# Drift of an oxidising phase shifter: the interface correction

## 1. Model and conventions

- A plane wave of vacuum wavelength $\lambda$ travels along $+z$ at normal incidence. It passes from a transparent, semi-infinite substrate of real index $s$ through a shifter film into air of index 1. Write $\kappa=2\pi/\lambda$.
- The time factor is $e^{-i\omega t}$. A forward wave in a medium of index $N$ is $e^{i\kappa Nz}$, so absorption means $\operatorname{Im}N>0$.
- All media are linear, homogeneous, isotropic and non-magnetic. Interfaces are flat and sharp. The light is coherent across the stack.
- The film has index $N=n+ik$ and initial thickness $d$. Oxidation consumes a thickness $x<d$ on the air side and leaves oxide of index $M=m+iq$ and thickness $gx$. The indices and the growth ratio $g$ do not depend on $x$.
- The reference is a clear area of bare substrate, which does not change. For the optics, both areas are taken as laterally infinite.

Let $\tau(x)$ be the field behind the shifter divided by the field behind the clear area, both taken in one plane in the air. The relative transmission is $T=|\tau|^2$. The phase shift is $\phi=\arg\tau$, positive for a delay. One complex number holds both drifts:

$$\Lambda=\ln\frac{\tau(x)}{\tau(0)},\qquad \Delta\phi=\operatorname{Im}\Lambda,\qquad \Delta\ln T=2\operatorname{Re}\Lambda. \tag{1}$$

The branch of the logarithm is continuous from $\Lambda=0$ at $x=0$.

## 2. The path result and its assumption

**Assumption under examination: no interface effects.** Each interface passes the field unchanged and reflects nothing.

A layer then multiplies the field by its propagation factor, and the reference wave crosses the same thickness of air. With film of thickness $d-x$ and oxide of thickness $gx$,

$$\tau_{\rm p}(x)=\exp\{i\kappa[(N-1)(d-x)+(M-1)gx]\}. \tag{2}$$

Divide by the value at $x=0$ and take the logarithm:

$$\Lambda_0=i\kappa x\,[g(M-1)-(N-1)]. \tag{3}$$

By (1), the drifts are

$$\Delta\phi_0=\frac{2\pi x}{\lambda}[g(m-1)-(n-1)],\qquad (\Delta\ln T)_0=\frac{4\pi x}{\lambda}(k-gq). \tag{4}$$

Now take a line whose two sidewalls each oxidise to depth $x$ with the same $g$. On each side the film boundary recedes by $x$ and the oxide extends $gx$ outward from it. The unconverted core narrows by $2x$, and the outer width changes by

$$\Delta w=2(g-1)x. \tag{5}$$

**Where the assumption enters.** It enters at (2), which contains propagation factors and nothing else. Equation (5) is geometry with no optical premise, so it is unchanged when the assumption is dropped.

## 3. Interfaces restored

Label each medium by its index. At an interface the field $E$ and its derivative $dE/dz$ are continuous. For a unit wave going from medium $u$ into medium $v$ this gives $1+r_{uv}=t_{uv}$ and $u(1-r_{uv})=v\,t_{uv}$, hence the Fresnel coefficients

$$r_{uv}=\frac{u-v}{u+v},\qquad t_{uv}=\frac{2u}{u+v}. \tag{6}$$

Factors independent of $x$ cancel from $\Lambda$. Two things do depend on $x$: the round trip inside the new oxide, and the round trip inside the thinned film.

**Oxide.** Define the two reflection coefficients seen from inside the oxide, its phase thickness and its round-trip propagation factor:

$$a=\frac{M-N}{M+N},\qquad b=\frac{M-1}{M+1},\qquad \theta=\kappa Mgx,\qquad p=e^{2i\theta}.$$

Let a unit wave arrive from the film. The forward amplitude $A$ at the bottom of the oxide is the transmitted wave plus the return of $A$ itself after one round trip: $A=t_{NM}+abp\,A$. Thus $A=t_{NM}/(1-abp)$.

The wave leaving into air is $t_{M1}e^{i\theta}A$. The wave sent back into the film is $r_{NM}+t_{MN}\,bp\,A$. With $r_{NM}=-a$ and $t_{NM}t_{MN}=1-a^2$, the oxidised surface has

$$t_{\rm top}=\frac{t_{NM}t_{M1}e^{i\theta}}{1-abp},\qquad r_{\rm top}=\frac{bp-a}{1-abp}. \tag{7}$$

**Film.** The same argument applies. A round trip in the film multiplies the field by $r_{Ns}\,r_{\rm top}\,e^{2i\kappa N(d-x)}$. Collect the part that does not depend on $x$ in

$$\rho=\frac{N-s}{N+s}\,e^{2i\kappa Nd}.$$

The clear area transmits $t_{s1}e^{i\kappa(d-x+gx)}$ to the plane of the oxide surface. Dividing by this,

$$\tau(x)=\frac{t_{sN}\,t_{NM}\,t_{M1}}{t_{s1}}\;\frac{\tau_{\rm p}(x)}{(1-abp)\,(1-\rho\,r_{\rm top}\,e^{-2i\kappa Nx})}. \tag{8}$$

**Check at $x=0$.** Here $p=1$, and

$$1-ab=\frac{2M(N+1)}{(M+N)(M+1)}. \tag{9}$$

Inserting (9) in (7) gives $t_{\rm top}=t_{N1}$ and $r_{\rm top}=r_0$, where $r_0=(N-1)/(N+1)$. An oxide of zero thickness drops out, as it must.

**Decomposition.** The logarithm of $\tau(x)/\tau(0)$ splits into three terms:

$$\Lambda=\Lambda_0+\Lambda_1+\Lambda_2,\qquad \Lambda_1=\ln\frac{1-ab}{1-abp},\qquad \Lambda_2=\ln\frac{1-\rho r_0}{1-\rho\,r_{\rm top}\,e^{-2i\kappa Nx}}. \tag{10}$$

$\Lambda_0$ is the path result. $\Lambda_1$ comes from the two faces of the oxide and contains neither $d$ nor $s$. $\Lambda_2$ is the echo from the substrate. It vanishes with $\rho$, and $|\rho|$ carries the attenuation factor $e^{-2\kappa kd}$.

## 4. The first correction

Take a thin oxide on an absorbing film: $|\theta|\ll1$ and $|\rho|\ll1$. Using (9), define

$$\beta=\frac{ab}{1-ab}=\frac{(M-N)(M-1)}{2M(N+1)}.$$

Then $\Lambda_1=-\ln[1-\beta(p-1)]$. Insert $p-1=2i\theta-2\theta^2+\dots$ and expand the logarithm, which requires $|\beta\theta|\ll1$ as well:

$$\Lambda_1=2i\beta\theta-2\beta(1+\beta)\theta^2+O(\theta^3). \tag{11}$$

The leading term is the first correction:

$$\boxed{C=2i\beta\theta=i\kappa gx\,\frac{(M-1)(M-N)}{N+1}} \tag{12}$$

Add it to (3). Since $1+(M-N)/(N+1)=(M+1)/(N+1)$,

$$\Lambda_0+C=i\kappa xW,\qquad W=g\,\frac{M^2-1}{N+1}-(N-1). \tag{13}$$

Three properties follow.

1. The term for the consumed film, $-(N-1)$, is unchanged. The term for the oxide, $g(M-1)$, is multiplied by $(M+1)/(N+1)$.
2. $C$ is linear in $x$, like $\Lambda_0$. The ratio $C/\Lambda_0$ contains neither $x$ nor $\kappa$. Making the oxide thinner therefore does not remove the relative error of (4).
3. $C$ vanishes for $M=1$ and for $M=N$. In these cases one face of the oxide has no index step, and no interface has been added.

**Transparent oxide.** For $q=0$, separate (12) into its parts:

$$\begin{aligned}\operatorname{Im}C&=-\kappa gx\,(m-1)\left[1-\frac{(m+1)(n+1)}{(n+1)^2+k^2}\right],\\ 2\operatorname{Re}C&=2\kappa gx\,\frac{(m^2-1)\,k}{(n+1)^2+k^2}.\end{aligned} \tag{14}$$

For $1<m<n$ the square bracket is positive, so the correction lowers the phase. For $m>1$ and $k>0$ the correction raises the transmission. The oxide thus contributes to $\Delta\ln T$ although it absorbs nothing, whereas in (4) it contributes zero.

**Why the reflections in the oxide must be kept.** Suppose the Fresnel transmission factors are kept and all round trips are discarded. Oxidation then replaces $t_{N1}$ by $t_{NM}t_{M1}=(1-ab)\,t_{N1}$. This adds $\ln(1-ab)$ to $\Lambda$, a step that survives as $x\to0$. In (10) the round trips supply $-\ln(1-abp)$, which cancels the step at $x=0$. The correction $C$ is the linear remainder of that cancellation.

## 5. What the first correction leaves out

**Higher orders in the oxide thickness.** By (11), the quadratic term is $C$ multiplied by $i(1+\beta)\theta$. Its modulus relative to $C$ is $|(1+\beta)\theta|$, which goes to zero with $x$.

**Substrate echo.** Differentiate (7) and use (9):

$$\left.\frac{dr_{\rm top}}{dp}\right|_{p=1}=\frac{b(1-a^2)}{(1-ab)^2}=\frac{N(M^2-1)}{M(N+1)^2}.$$

At $x=0$ we have $dp/dx=2i\kappa Mg$. With $1+r_0=2N/(N+1)$,

$$\left.\frac{d}{dx}\left(r_{\rm top}\,e^{-2i\kappa Nx}\right)\right|_{x=0}=2i\kappa N\left[\frac{g(M^2-1)}{(N+1)^2}-r_0\right]=i\kappa(1+r_0)W.$$

The part of $\Lambda_2$ linear in $x$ is therefore

$$\Lambda_2^{(1)}=i\kappa xW\,\frac{\rho(1+r_0)}{1-\rho r_0}. \tag{15}$$

Adding (13) and (15) gives the complete linear drift for a film of finite thickness:

$$\Lambda=i\kappa xW\,\frac{1+\rho}{1-\rho r_0}+O(x^2). \tag{16}$$

For $|\rho r_0|<1$ the triangle inequality bounds the echo, whatever the phase of $\rho$:

$$|\Lambda_2^{(1)}|\le B=\kappa x|W|\,\frac{|\rho|\,|1+r_0|}{1-|\rho r_0|}. \tag{17}$$

At linear order the echo shifts the phase by at most $B$ and $\ln T$ by at most $2B$. The two omissions have separate controls: a thin oxide reduces the first relative to $C$, and a strongly attenuating film reduces the second.

## 6. Size for 2 nm of nitride converted to silica at 193 nm

The given conditions are $x$ = 2 nm and $\lambda$ = 193 nm. The silicon nitride shifter, its silica layer and the substrate are represented by a model with the assumed parameters below. All results in this section and the next belong to that model.

| Part | Assumed parameters |
|---|---|
| Nitride film | $n$ = 2.6, $k$ = 0.6, $d$ = 62 nm |
| Oxide | $m$ = 1.55, $q$ = 0, $g$ = 1.5 |
| Substrate | $s$ = 1.55 |

Before oxidation, (8) gives $\phi$ = 179.7° and $T$ = 7.03 %. The oxide is 3 nm thick. By (5), a line widens by 2 nm.

The expansion parameters are $|\theta|$ = 0.151, $|\beta|$ = 0.0588 and $|\rho|$ = 0.0256.

| Contribution | $\Delta\phi$ (degrees) | $\Delta\ln T$ |
|---|---|---|
| Path result $\Lambda_0$, from (4) | -2.89 | 0.0781 |
| First correction $C$, from (14) | -0.96 | 0.0123 |
| **Corrected result $\Lambda_0+C$, from (13)** | **-3.85** | **0.0905** |
| Higher orders in the oxide, $\Lambda_1-C$ | 0.06 | 0.0047 |
| Substrate echo $\Lambda_2$, from (10) | -0.07 | -0.0058 |
| **Full drift $\Lambda$, from (10)** | **-3.85** | **0.0893** |

**First correction.** It has the same sign as the path result in both columns. It enlarges the phase loss by 33 %, about a third, and the gain in $\ln T$ by 16 %.

**Remainders.** In modulus, $\Lambda_1-C$ is 14 % of $C$; the estimate $|(1+\beta)\theta|$ gives 14 %. The echo $\Lambda_2$ is 18 % of $C$. Each is smaller than $C$ in both columns, so $C$ is the leading correction here. The bound (17) allows the linear echo up to 0.18° in phase and 0.0061 in $\ln T$.

At this film thickness the two remainders have opposite signs in both columns. Part of the agreement between the corrected result and the full drift comes from that cancellation, which depends on $d$ through $\rho$.

**Transmission factors without round trips.** The false step $\ln(1-ab)$ would add 1.24° to the phase and 0.113 to $\ln T$. Its phase has the opposite sign to $\operatorname{Im}C$, and its contribution to $\ln T$ exceeds the whole drift.

**Final state.** With the full drift, the oxidised shifter has $\phi$ = 175.8° and $T$ = 7.68 %.

## 7. Consequences

**Consumed thickness inferred from the phase.** Take the full phase drift as the reading and solve (4) for $x$. The result is 2.67 nm in place of 2 nm, an overestimate of 33 %. A width change computed from this value through (5) is too large by the same fraction. Solving (13) instead, $x=\Delta\phi/(\kappa\operatorname{Re}W)$, returns 2.00 nm.

**Growth ratio for zero phase drift.** By (4), the phase is stationary at $g_0=(n-1)/(m-1)$. With the first correction the condition is $\operatorname{Re}W=0$. For $q=0$, to linear order in $x$ and in the limit $\rho\to0$, this gives

$$g_1=\frac{(n-1)\,[(n+1)^2+k^2]}{(m^2-1)(n+1)}. \tag{18}$$

For the model indices, $g_0$ = 2.91 and $g_1$ = 4.22. Both exceed the assumed $g$, so the model shifter loses phase in either description. An oxide with $g=g_0$ would cancel the path term in the phase but not the first correction, which by (14) would be $\operatorname{Im}C$ = −1.86° for the same consumed thickness.

The shift of the zero-drift condition from $g_0$ to $g_1$ appears when $\Delta\phi$ is plotted against $g$ at $x$ = 2 nm and $\lambda$ = 193 nm, with the model indices and $d$ = 62 nm held fixed. The first correction lowers the slope of the path result and so moves its zero from 2.91 to 4.22. The full drift (10) follows the corrected line closely near the assumed $g$ = 1.5, but rises above it as the oxide thickens and the higher orders grow, so at this $x$ it crosses zero somewhat below $g_1$.

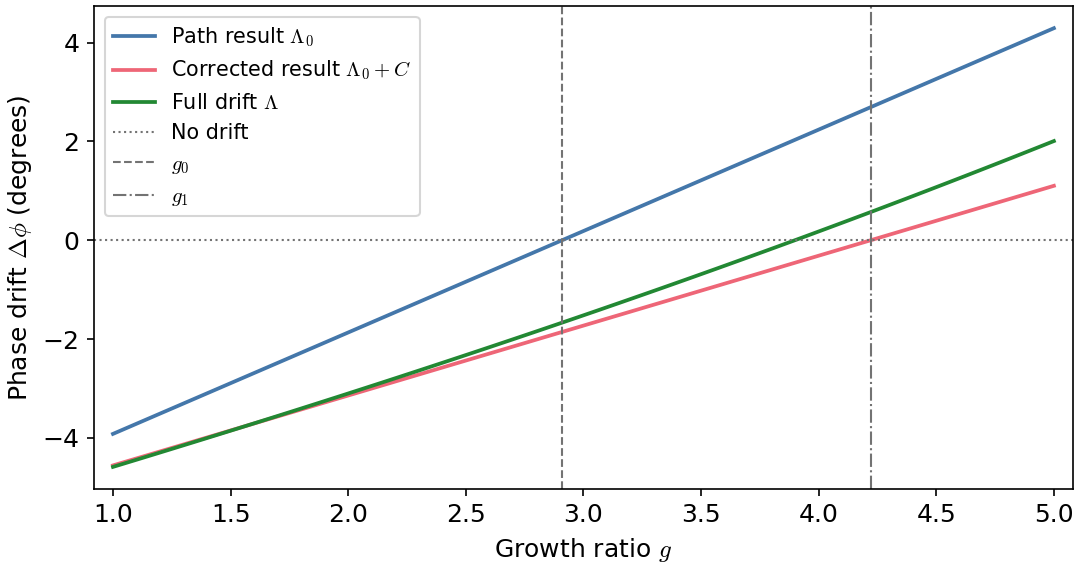

